\section*{How much forward current does a p--n guard ring carry?}

A PtSi contact on n-type silicon is surrounded by a boron-doped p-type ring. The ring and the silicide share one terminal, so a forward bias drives two currents in parallel: electrons cross the Schottky barrier, and holes enter the silicon from the ring. This guide derives the ratio of the two. At each \textbf{Predict} mark, write down your answer before reading on.

\subsection*{Conventions and premises}

The elementary charge is $q>0$. The bias $V>0$ is the potential of the silicide and ring relative to the n-type bulk, and current is positive from the terminal into the bulk. The barrier $P$ is in volts, so its energy is $qP$, measured from the metal Fermi level to the conduction-band edge at the interface.

\begin{enumerate}
\item The silicide has area $A_s$ and the ring area $A_r$. Flow beneath each is one-dimensional, and edges are not counted.
\item Series resistance is zero and the ring contact is ohmic. The full bias $V$ therefore acts across each depletion region.
\item The silicon has a uniform density $N$ of ionized donors. Boltzmann statistics hold, and the bands are parabolic and isotropic with masses $m_n$ and $m_p$.
\item At the silicide, electrons alone carry current, by thermionic emission over a uniform barrier that does not depend on bias. Those reaching the interface above the barrier are all transmitted, and tunnelling is left out. The electron quasi-Fermi level is flat from the bulk to the interface.
\item At the ring, the current is hole diffusion into the n-region. Electron injection into the ring and recombination in its depletion region are set to zero. Both quasi-Fermi levels are flat across that depletion region.
\item The neutral n-region is treated as infinitely long. Holes there have diffusion coefficient $D_p$ and lifetime $\tau_p$. Injection is low: the electron density stays equal to $N$, and hole drift is neglected.
\end{enumerate}

\subsection*{Step 1: the Schottky current}

\textbf{Predict.} Electrons cross the interface in both directions. Which of the two flows changes with $V$?

Begin at $V=0$. An electron at the interface with wavevector $\mathbf{k}$ has energy $qP+\hbar^2k^2/(2m_n)$ above the Fermi level. Let $z$ point into the metal. Counting two spin states per wavevector, the current density carried by electrons entering the metal is
\begin{equation}
J_0=\frac{2q}{(2\pi)^3}\,e^{-qP/(k_BT)}
\int_{k_z>0}\frac{\hbar k_z}{m_n}\,
e^{-\hbar^2k^2/(2m_nk_BT)}\,d^3k .
\label{flux}
\end{equation}
The exponential factorizes. The two directions parallel to the interface give
\begin{equation}
\int_0^\infty 2\pi k_\parallel
e^{-\hbar^2k_\parallel^2/(2m_nk_BT)}\,dk_\parallel
=\frac{2\pi m_nk_BT}{\hbar^2},
\end{equation}
and the normal direction gives
\begin{equation}
\int_0^\infty\frac{\hbar k_z}{m_n}
e^{-\hbar^2k_z^2/(2m_nk_BT)}\,dk_z=\frac{k_BT}{\hbar}.
\end{equation}
Inserting both, with $\hbar=h/(2\pi)$,
\begin{equation}
J_0=A^*T^2e^{-qP/(k_BT)},\qquad
A^*=\frac{4\pi q m_nk_B^2}{h^3}.
\label{richardson}
\end{equation}

At equilibrium the net current vanishes, so the opposite flow, from metal to silicon, also has magnitude $J_0$. It keeps this value under bias, because the barrier seen from the metal is fixed.

The flow from the silicon does change. The bias raises the electron quasi-Fermi level by $qV$ relative to the metal Fermi level, which multiplies every Boltzmann occupation at the interface by $e^{qV/(k_BT)}$. Subtracting the opposite flow gives
\begin{equation}
I_s=A_sA^*T^2e^{-qP/(k_BT)}
\left(e^{qV/(k_BT)}-1\right).
\label{schottky}
\end{equation}

\subsection*{Step 2: holes at the edge of the ring junction}

\textbf{Predict.} By what factor does the bias raise the hole density at the n-side depletion edge?

Put $x=0$ at that edge, with $x$ increasing into the neutral n-region. The two quasi-Fermi levels are separated by $qV$ there, so Boltzmann statistics give
\begin{equation}
n(0)\,p(0)=n_i^2e^{qV/(k_BT)} .
\end{equation}
Low injection fixes $n(0)=N$. The equilibrium hole density is $p_0=n_i^2/N$, and the excess density at the edge is
\begin{equation}
\delta p(0)=p(0)-p_0=\frac{n_i^2}{N}
\left(e^{qV/(k_BT)}-1\right).
\label{edge}
\end{equation}
The factor for the total density is $e^{qV/(k_BT)}$, the same one that multiplied the electron flow in Step 1.

\subsection*{Step 3: the ring current}

\textbf{Predict.} If the hole lifetime becomes four times longer, does the ring current rise or fall, and by what factor?

In steady state, diffusion supplies the holes that recombine:
\begin{equation}
D_p\frac{d^2\delta p}{dx^2}=\frac{\delta p}{\tau_p}.
\end{equation}
With $L_p=\sqrt{D_p\tau_p}$, the general solution is a sum of $e^{-x/L_p}$ and $e^{x/L_p}$. The growing term must vanish because the excess density stays bounded in the infinitely long region. Hence
\begin{equation}
\delta p(x)=\delta p(0)\,e^{-x/L_p}.
\end{equation}
The hole current density at the edge is
\begin{equation}
J_p(0)=-qD_p\left.\frac{d\delta p}{dx}\right|_{x=0}
=\frac{qD_p}{L_p}\,\delta p(0).
\end{equation}
Multiplying by $A_r$ and using (\ref{edge}),
\begin{equation}
I_r=A_r\frac{qD_pn_i^2}{NL_p}
\left(e^{qV/(k_BT)}-1\right).
\label{ring}
\end{equation}
A fourfold lifetime doubles $L_p$ and therefore halves $I_r$.

A charge balance confirms the result. In steady state, the injected current must equal the charge recombining per unit time:
\begin{equation}
A_rq\int_0^\infty\frac{\delta p(x)}{\tau_p}\,dx
=A_rq\,\frac{L_p}{\tau_p}\,\delta p(0)
=A_rq\,\frac{D_p}{L_p}\,\delta p(0)=I_r .
\end{equation}

\subsection*{Step 4: the ratio and the share}

\textbf{Predict.} What remains of the bias when (\ref{ring}) is divided by (\ref{schottky})?

Nothing remains, because both currents contain the same nonzero bracket. The ratio is
\begin{equation}
\rho=\frac{I_r}{I_s}
=\frac{A_r}{A_s}\,
\frac{qD_pn_i^2}{NL_pA^*T^2e^{-qP/(k_BT)}} .
\label{ratio}
\end{equation}
The ring's share of the total current is then
\begin{equation}
\frac{I_r}{I_r+I_s}=\frac{\rho}{1+\rho},
\end{equation}
which is independent of bias as well.

To expose the energies in this ratio, write $n_i^2=N_cN_ve^{-E_g/(k_BT)}$, where $E_g$ is the band gap and
\begin{equation}
N_{c}=2\left(\frac{2\pi m_{n}k_BT}{h^2}\right)^{3/2},
\qquad
N_{v}=2\left(\frac{2\pi m_{p}k_BT}{h^2}\right)^{3/2}.
\end{equation}
From (\ref{richardson}), $A^*T^2=qN_cv_n$ with $v_n=\sqrt{k_BT/(2\pi m_n)}$. The density $N_c$ cancels, leaving
\begin{equation}
\rho=\frac{A_r}{A_s}\,\frac{D_p/L_p}{v_n}\,
\frac{N_v}{N}\,e^{-(E_g-qP)/(k_BT)} .
\label{energies}
\end{equation}
The ratio compares two speeds, $D_p/L_p$ for holes and $v_n$ for electrons, and weights them by a Boltzmann factor. At fixed temperature, raising the barrier by $\Delta P$ multiplies the ratio by $e^{q\Delta P/(k_BT)}$.

\subsection*{Step 5: a barrier with two values}

\textbf{Predict.} Half of the silicide area has barrier $P-\Delta$ and half has $P+\Delta$, with $0<\Delta<P$. The mean barrier is still $P$. Is the ring's share unchanged?

Let each half satisfy the premises of Step 1 separately. Their currents add, so the Boltzmann factor in (\ref{schottky}) is replaced by
\begin{equation}
\frac{e^{-q(P-\Delta)/(k_BT)}+e^{-q(P+\Delta)/(k_BT)}}{2}
=e^{-qP/(k_BT)}\cosh\frac{q\Delta}{k_BT}.
\end{equation}
The ratio becomes $\rho/\cosh[q\Delta/(k_BT)]$. Since the hyperbolic cosine exceeds 1, the ring's share falls even though the mean barrier is unchanged. The low-barrier half gains more current than the high-barrier half loses.

\subsection*{Numerical illustration}

Take a model PtSi/n-Si diode with a uniform barrier at 300 K. The given areas are $A_s=$ 0.01 $\mathrm{cm^2}$ and $A_r=$ 0.005 $\mathrm{cm^2}$, and the given donor density is $N=$ 10¹⁶ $\mathrm{cm^{-3}}$. The silicon gap is $E_g=$ 1.12 eV (compiled value, Dahvyd Wing 2021).

The remaining parameters are assumed: a barrier $P=$ 0.85 V, masses $m_n=$ 1 $m_e$ and $m_p=$ 1 $m_e$ with $m_e$ the free-electron mass, $D_p=$ 10 $\mathrm{cm^2/s}$, and $\tau_p=$ 10⁻⁶ s. The results therefore belong to this model.

\textbf{Predict.} Will the ring carry more or less current than the silicide?

The formulas give $n_i=$ 9.82 × 10⁹ $\mathrm{cm^{-3}}$, $L_p=$ 0.00316 cm and $A^*=$ 120 $\mathrm{A\,cm^{-2}\,K^{-2}}$. The currents at two biases are:

\begin{center}
\begin{tabular}{cccc}
\hline
$V$ (V) & $I_s$ (A) & $I_r$ (A) & $I_r/I_s$ \\
\hline
0.2 & 1.30 × 10⁻⁶ & 5.59 × 10⁻¹¹ & 4.30 × 10⁻⁵ \\
0.3 & 6.23 × 10⁻⁵ & 2.68 × 10⁻⁹ & 4.30 × 10⁻⁵ \\
\hline
\end{tabular}
\end{center}

At the larger bias, $\delta p(0)/N=$ 1.06 × 10⁻⁷, consistent with low injection. The conduction-band edge at the silicide lies 21.3 $k_BT$ above the electron quasi-Fermi level, consistent with Boltzmann statistics.

The ring carries less current than the silicide: its share of the total is 0.00429 \% at both biases.

The plot below shows both currents against forward bias on a logarithmic current axis, with the temperature fixed at 300 K, the barrier at 0.85 V and the other parameters as above. The curves rise together and keep the same vertical distance at every bias, which is the constant ratio $I_r/I_s$.

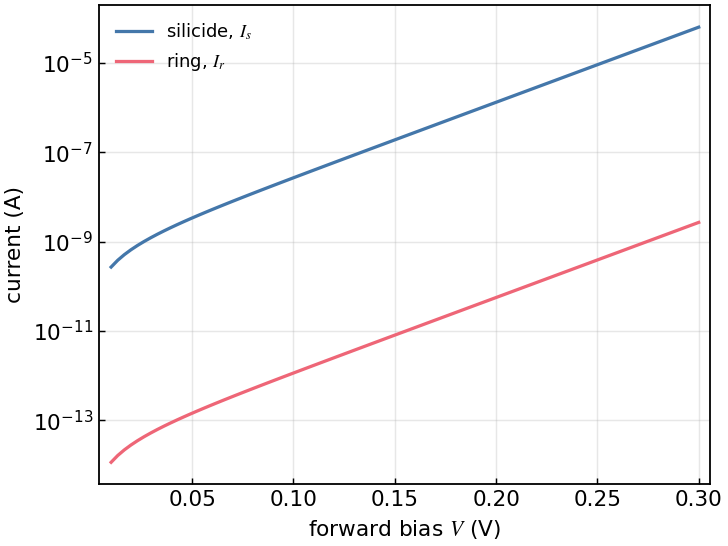

